# Cl on Al(111): the charge that the metal feels

Dear colleague,

The electronegativity estimate of charge transfer assumes that the charge on the adsorbate does not interact with the metal it came from. For your chlorine atom on Al(111), I want to show where this enters and what the first correction does.

**Where the assumption enters**

Let $N$ be the number of electrons gained by the atom, $I$ its ionisation energy and $A$ its electron affinity. Take the atomic energy as the parabola through the charge states $N=-1,0,1$, with the neutral atom as zero:

$$E_{\rm atom}(N)=-XN+hN^2,\qquad X=\frac{I+A}{2},\qquad h=\frac{I-A}{2}.$$

In this convention the second derivative of the energy is $2h$. The metal is a half-space with zero hardness: each electron taken from it to rest far outside the face costs the work function $\Phi$. Adding the two energies gives

$$E_0(N)=-(X-\Phi)N+hN^2.$$

The assumption sits in this addition. The sum describes an atom charged far from the surface, and it is then used for an atom sitting on the surface. For $X>\Phi$ and $h>0$, its minimum is at

$$N_0=\frac{X-\Phi}{2h},\qquad E_0(N_0)=-\frac{(X-\Phi)^2}{4h}.$$

**Bringing the ion to the surface**

Now move the charged atom to a distance $d$ from the image plane. Treat its charge $-eN$ as a point charge and the metal as a perfect conductor. The image charge $+eN$ lies at distance $2z$ when the ion is at height $z$, so the attractive force is $e^2N^2/[4\pi\varepsilon_0(2z)^2]$. The energy gained on the way in is

$$\int_d^\infty \frac{e^2N^2}{16\pi\varepsilon_0 z^2}\,dz=wN^2,\qquad w=\frac{e^2}{16\pi\varepsilon_0 d}.$$

The energy at the surface is therefore

$$E(N)=-(X-\Phi)N+(h-w)N^2.$$

The image term is quadratic in $N$, so it lowers the effective hardness and leaves the driving force $X-\Phi$ unchanged. For $w<h$ the minimum becomes

$$N_w=\frac{N_0}{1-w/h},\qquad E(N_w)=\frac{E_0(N_0)}{1-w/h}.$$

Expanding to first order in $w/h$ gives the first corrections:

$$\Delta N_1=N_0\,\frac{w}{h},\qquad \Delta E_1=-wN_0^2=E_0(N_0)\,\frac{w}{h}.$$

The energy correction is the image energy of the uncorrected charge. The change of charge does not contribute at this order, because $E_0(N)$ is stationary at $N_0$.

**How large it is for the chlorine model**

I use a model of Cl on Al(111) with four assumed parameters: $I$ = 13 eV, $A$ = 3.6 eV, $\Phi$ = 4.2 eV and $d$ = 2 Å. The numbers below belong to this model. They give $X$ = 8.30 eV, $h$ = 4.70 eV and $w$ = 1.80 eV.

| Treatment | Electrons gained | Energy (eV) |
|---|---:|---:|
| No image term | 0.436 | −0.894 |
| With first correction | 0.603 | −1.24 |
| Full minimum with image term | 0.707 | −1.45 |

The first correction adds 0.167 electrons and changes the energy by −0.342 eV. Relative to the uncorrected result, both grow by the fraction $w/h$ = 0.383. This fraction does not contain $\Phi$: a different work function changes the absolute numbers, but not the relative correction.

The first correction is also a known part of the whole image effect. Dividing $w/h$ by the full relative change, $(w/h)/(1-w/h)$, gives

$$\frac{\Delta E_1}{E(N_w)-E_0(N_0)}=1-\frac{w}{h},$$

which is 0.617 here. The rest comes from the feedback: the image attraction draws more charge onto the atom, and the larger charge strengthens the attraction. At this distance I would therefore use the full minimum.

**What the distance does**

Since $w\propto 1/d$, the relative first correction falls to one tenth at

$$d_{1/10}=\frac{10\,e^2}{16\pi\varepsilon_0 h},$$

or 7.66 Å in the model. In the other direction, the atomic parabola was fixed by charge states up to $N=1$. The minimum stays within that range if $X-\Phi\le 2(h-w)$, which means

$$d\ge d_1=\frac{e^2}{16\pi\varepsilon_0\left[h-(X-\Phi)/2\right]},$$

provided the bracket is positive. Here $d_1$ = 1.36 Å, and the assumed distance lies above it.

The number of electrons gained, $N$, is plotted against the distance $d$ in the three treatments, with $I$ = 13 eV, $A$ = 3.6 eV and $\Phi$ = 4.2 eV held fixed. Far out, the first correction nearly coincides with the full minimum, and both approach the value without the image term. Closer in, the full minimum rises increasingly above the first correction and passes $N=1$ at $d_1$, to the left of which it lies outside the range of the atomic parabola.

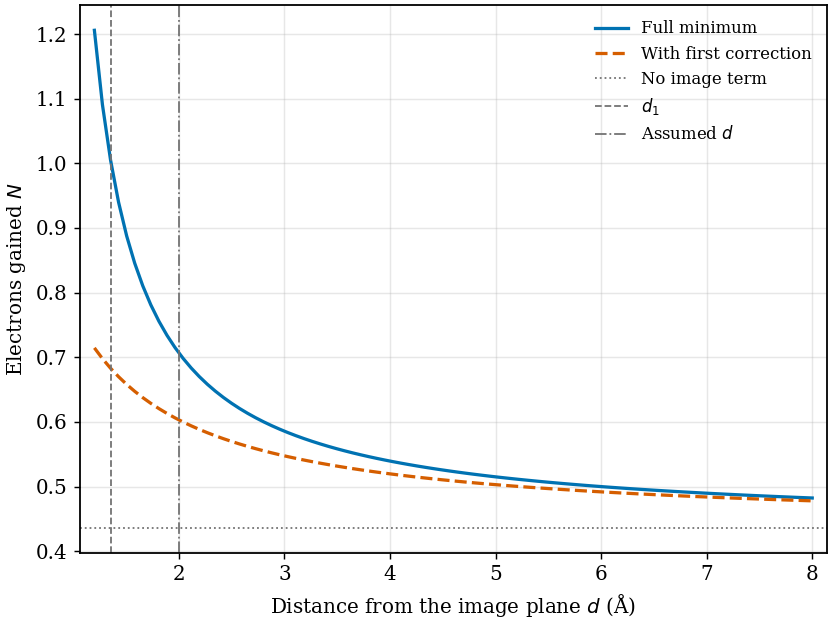

All these energies are for fixed $d$ and contain charging and image attraction, without covalent bonding, polarisation of the neutral atom or short-range repulsion. Within those premises, the correction to carry into your estimate is the replacement of $h$ by $h-w$.